\section*{How much void is left when a bonded copper pad has relaxed completely?}

\textbf{Question.} A copper pad in a hybrid bond is enclosed on all sides by SiCN. Suppose that the copper fills its cavity and is free of stress at the anneal temperature of 200~$^\circ$C, and that the bond is then cooled to 25~$^\circ$C. Copper contracts more than the dielectric in my model, so the pad is pulled into tension. Now let this stress relax completely by the growth of voids. What fraction of the pad is void at the end? Why does the growth stop there, could plastic flow do the same job without a void, and does the stiffness of the dielectric matter?

\bigskip

\textbf{Answer.} To first order in the thermal strains, the saturated void fraction is
\begin{equation}
\frac{V_{\text{void}}}{V_{\text{pad}}}=3(\alpha_{\text{Cu}}-\alpha_{\text{d}})\,\Delta T ,
\label{result}
\end{equation}
where $\alpha_{\text{Cu}}$ and $\alpha_{\text{d}}$ are the linear expansion coefficients of copper and dielectric, and $\Delta T>0$ is the drop in temperature. The void is the difference between two stress-free volumes. The stiffness of the dielectric drops out, and plastic flow without a void cannot remove the mean tension in a rigid cavity. Here is the derivation.

\subsection*{Premises and conventions}

\begin{enumerate}
\item At the anneal temperature $T_a$, copper and dielectric are free of stress, and the copper fills the cavity of volume $V_0$ without a void.
\item No copper atom enters or leaves the cavity. The volume per copper atom depends on temperature and stress alone; changes in the vacancy content of the lattice are left out of the model.
\item The dielectric is homogeneous, elastic and isotropic in its thermal expansion. It is joined to no third material and carries no load on its outer boundary.
\item The void is empty, and its surface has neither surface energy nor surface stress.
\item Both expansion coefficients are constant between $T_a$ and the final temperature $T_f=T_a-\Delta T$, and $\alpha_{\text{Cu}}>\alpha_{\text{d}}$.
\end{enumerate}

Tensile stress is positive. The pad volume $V_{\text{pad}}$ is the volume of the cavity at $T_f$, which is copper plus void, and $f=V_{\text{void}}/V_{\text{pad}}$. ``Rigidly held'' means that the cavity walls follow the free thermal contraction of the dielectric, whatever traction the copper exerts on them. I use this rigidity when I calculate the stress during void growth. The stress-free end state does not need it.

\subsection*{Step 1: the two stress-free volumes}

The linear expansion coefficient is $\alpha=(1/L)\,dL/dT$. A body that expands equally in all directions has a volume proportional to $L^3$, so
\begin{equation}
\frac{1}{V}\frac{dV}{dT}=\frac{3}{L}\frac{dL}{dT}=3\alpha .
\end{equation}
With constant $\alpha$, integration from $T_a$ down to $T_f$ gives
\begin{equation}
V(T_f)=V(T_a)\,e^{-3\alpha\Delta T}.
\label{cool}
\end{equation}

Apply this first to the cavity. In the fully relaxed state the copper is stress-free and exerts no traction on the walls. The dielectric is then unloaded on all its surfaces. A uniform contraction satisfies these conditions with zero stress, and it scales the cavity by the same factor as the dielectric around it:
\begin{equation}
V_{\text{pad}}=V_0\,e^{-3\alpha_{\text{d}}\Delta T}.
\label{cavity}
\end{equation}

Now take the copper. Its lattice is cubic, and cubic symmetry makes the thermal expansion tensor isotropic. Grains of different orientation therefore contract alike, and their thermal contraction creates no misfit between them. Atoms may have moved from the growing void to other places in the pad, but their number is fixed and so is the stress-free volume per atom at $T_f$. The copper therefore occupies
\begin{equation}
V_{\text{Cu}}=V_0\,e^{-3\alpha_{\text{Cu}}\Delta T},
\label{copper}
\end{equation}
whatever shape it has taken.

The space that the copper does not fill is void. Subtracting \eqref{copper} from \eqref{cavity} and dividing by \eqref{cavity} gives the saturated fraction
\begin{equation}
f_s=1-\frac{V_{\text{Cu}}}{V_{\text{pad}}}=1-e^{-x},
\qquad x=3(\alpha_{\text{Cu}}-\alpha_{\text{d}})\Delta T .
\label{full}
\end{equation}

\subsection*{Step 2: the first-order result and its error}

Write the right-hand side of \eqref{full} as an integral:
\begin{equation}
1-e^{-x}=\int_0^x e^{-s}\,ds .
\end{equation}
For $s>0$ we have $1-s<e^{-s}<1$. Integrating all three members from $0$ to $x$ gives
\begin{equation}
x-\frac{x^2}{2}<f_s<x .
\label{bounds}
\end{equation}
Hence $f_s=x$ to first order, which is \eqref{result}. The first-order formula overestimates $f_s$ by less than $x^2/2$. Dividing the void volume by $V_0$ instead of $V_{\text{pad}}$ multiplies $f_s$ by $e^{-3\alpha_{\text{d}}\Delta T}$, which changes terms of second order and leaves \eqref{result} as it stands.

The factor 3 has a direct geometrical meaning. Suppose that the whole void gathers in a flat layer of thickness $\delta$ across a pad of height $h$ and cross-section $A$. Then $A\delta=f_sAh$, so
\begin{equation}
\delta=f_sh\simeq 3(\alpha_{\text{Cu}}-\alpha_{\text{d}})\Delta T\,h .
\label{layer}
\end{equation}
The vertical misfit contributes one third of this thickness. The other two thirds come from the lateral misfit: copper has to fill the space at the side walls, and the atoms that do so are missing from the layer.

\subsection*{Step 3: the mean stress while the void grows}

To see why the void stops at $f_s$, we need the stress at an arbitrary void fraction $f$. Let $\varepsilon_{ij}$ be the elastic strain of a copper grain, measured from its stress-free state at $T_f$. Along the cubic axes,
\begin{align}
\sigma_{11}&=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33}),\\
\sigma_{22}&=C_{11}\varepsilon_{22}+C_{12}(\varepsilon_{33}+\varepsilon_{11}),\\
\sigma_{33}&=C_{11}\varepsilon_{33}+C_{12}(\varepsilon_{11}+\varepsilon_{22}).
\end{align}
Add the three lines and divide by 3. With the mean stress $\sigma_m=(\sigma_{11}+\sigma_{22}+\sigma_{33})/3$ and the dilatation $\theta=\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33}$,
\begin{equation}
\sigma_m=K\theta,\qquad K=\frac{C_{11}+2C_{12}}{3}.
\label{bulk}
\end{equation}
Both $\sigma_m$ and $\theta$ are built from traces, which do not change when the axes are rotated. Equation \eqref{bulk} therefore holds in every grain with the same $K$.

Let angle brackets denote the average over the copper. The dilatation is the relative change in volume, so the stressed copper has the volume $V_0e^{-3\alpha_{\text{Cu}}\Delta T}(1+\langle\theta\rangle)$. It also fills the part $1-f$ of the rigid cavity. Equating the two expressions and using \eqref{bulk},
\begin{equation}
1+\frac{\langle\sigma_m\rangle}{K}=(1-f)\,e^{x}.
\end{equation}
To first order in $x$ and $f$ the right-hand side is $1+x-f$, and hence
\begin{equation}
\langle\sigma_m\rangle=K(x-f).
\label{stress}
\end{equation}

This answers your question about plastic flow. Slip moves atoms past each other; it changes neither their number nor their stress-free volume. It therefore leaves the derivation of \eqref{stress} untouched. As long as $f=0$, the mean tension stays at
\begin{equation}
\sigma_0=Kx=3(\alpha_{\text{Cu}}-\alpha_{\text{d}})\Delta T\,K ,
\label{initial}
\end{equation}
however much the copper has flowed. To lower the average tension in a rigid, closed cavity, empty volume has to appear.

\subsection*{Step 4: why the void saturates}

The elastic energy density is half the sum of stress times strain. Collecting its terms by dilatation and shear gives
\begin{equation}
\begin{aligned}
w={}&\frac{K}{2}\theta^2
+\frac{C_{11}-C_{12}}{6}\Big[(\varepsilon_{11}-\varepsilon_{22})^2
+(\varepsilon_{22}-\varepsilon_{33})^2+(\varepsilon_{33}-\varepsilon_{11})^2\Big]\\
&+\frac{C_{44}}{2}\big(\gamma_{23}^2+\gamma_{31}^2+\gamma_{12}^2\big),
\end{aligned}
\label{energy}
\end{equation}
with the engineering shear strains $\gamma_{ij}=2\varepsilon_{ij}$. The elastic constants used below satisfy $C_{11}>C_{12}>0$ and $C_{44}>0$, so no term is negative. Dropping the shear terms and inserting $\theta=\sigma_m/K$ leaves $w\ge\frac{1}{2}\sigma_m^2/K$.

The mean of a square is at least the square of the mean, because their difference is a variance. To second order in the small strains, the elastic energy $U$ of the copper thus obeys
\begin{equation}
U\ge\frac{V_0}{K}\,\frac{\langle\sigma_m^2\rangle}{2}
\ge\frac{V_0}{K}\,\frac{\langle\sigma_m\rangle^2}{2}
=\frac{V_0K}{2}(x-f)^2 .
\label{minimum}
\end{equation}
For $f\ne x$ the energy is positive. At $f=x$ the stress-free state of Step 1 is available, and its energy is zero. Since the void surface costs no energy by premise, this state is the minimum.

Equation \eqref{stress} shows the same thing from the side of the stress. Below $f=x$ the copper is in tension on average. Above it, the copper would be squeezed into too small a space and would be in compression on average. The void that relaxes all the stress is therefore the saturated one.

\subsection*{Step 5: what the stiffness of the dielectric changes}

Let the dielectric now yield elastically. Its strain energy is positive unless it is stress-free. The total energy of copper and dielectric then vanishes when both are stress-free, and in that state their volumes are \eqref{cavity} and \eqref{copper}. The saturated fraction is again \eqref{full}, with no elastic constant in it.

The stress before voiding does depend on the stiffness. A spherical pad of radius $b$ in a large, elastically isotropic dielectric of shear modulus $G$ shows how. Beyond the thermal contraction, let the dielectric move inwards by $B/r^2$, so that $u_r=-B/r^2$. This displacement has no divergence and no curl, so it satisfies elastic equilibrium. Its radial stress is
\begin{equation}
\sigma_{rr}=2G\frac{du_r}{dr}=\frac{4GB}{r^3}.
\end{equation}
At $r=b$ this equals the uniform tension $\sigma$ in the copper, so $B=\sigma b^3/(4G)$. The cavity loses the relative volume $3B/b^3=3\sigma/(4G)$. The misfit $x$ is now shared between the stretched copper and the shrunken cavity:
\begin{equation}
\frac{\sigma}{K}+\frac{3\sigma}{4G}=x
\quad\Longrightarrow\quad
\sigma=\frac{x}{1/K+3/(4G)} .
\label{sphere}
\end{equation}
As $G\to\infty$ this becomes the rigid value \eqref{initial}. A softer dielectric lowers the initial tension, but it springs back as the tension relaxes, and the final void is the same.

\subsection*{Numerical illustration}

Take your pad, cooled from 200~$^\circ$C to 25~$^\circ$C, so that $\Delta T=175$~K. For copper, the compiled linear expansion coefficient is 16.5~ppm/K at 293~K (Kaye and Laby Online, NPL); the model keeps it constant over the interval. For the dielectric that stands in for SiCN, I assume 2.5~ppm/K. The void size below is therefore a result of this model, not a measured property of SiCN bonds. Equation \eqref{result} gives
\begin{equation}
x=3(16.5-2.5)\ \text{ppm/K}\times 175\ \text{K}
=0.735\,\% ,
\end{equation}
and the full expression \eqref{full} gives $f_s=0.732\,\%$.

Let the bonded pad be a cylinder with a diameter of 2000~nm and a total copper height of 1000~nm at the final temperature. Spread over the whole cross-section, the void is a layer of thickness
\begin{equation}
\delta=f_sh=7.32\ \text{nm}.
\end{equation}
Gathered into one sphere, the same volume has the radius
\begin{equation}
r_v=\left(\frac{3f_s}{4\pi}\,\frac{\pi D^2h}{4}\right)^{1/3}
=176\ \text{nm},
\end{equation}
where $D$ is the pad diameter. The diameter of this sphere is smaller than the pad height, so it fits inside the pad.

For the tension that this void removes, the compiled room-temperature constants of copper listed by Blaschke are $C_{11}=168.3$~GPa, $C_{12}=121.2$~GPa and $C_{44}=75.7$~GPa. They give $K=137$~GPa. With rigid walls and no void, \eqref{initial} puts the mean tension at $\sigma_0=1.01$~GPa. In this model, a void fraction of 0.732\,\% brings it to zero.

The plot below shows the first-order average mean stress against the void fraction for $\Delta T=175$~K and the expansion coefficients above, with rigid walls from \eqref{stress} and for a spherical pad in two elastic dielectrics from \eqref{sphere}, where the void takes up part of the misfit and $x-f$ replaces $x$. A softer dielectric lowers the tension at the start, but all three lines reach zero at the same void fraction, $f=x$. Beyond it the copper would be in compression.

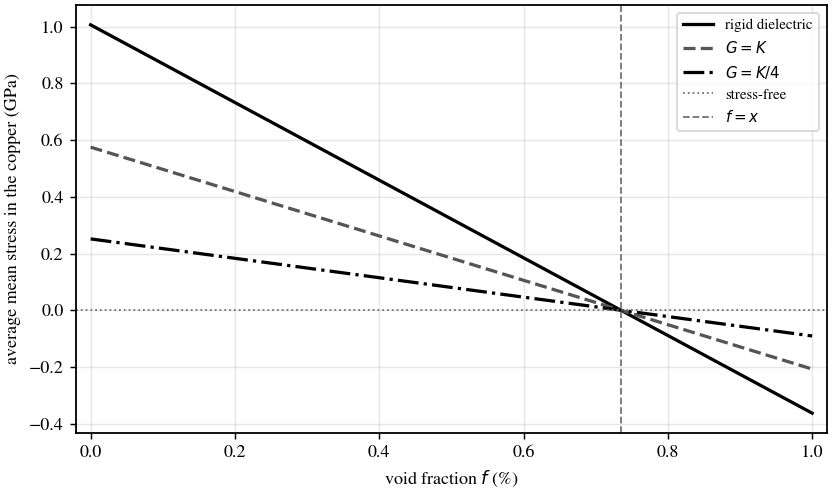

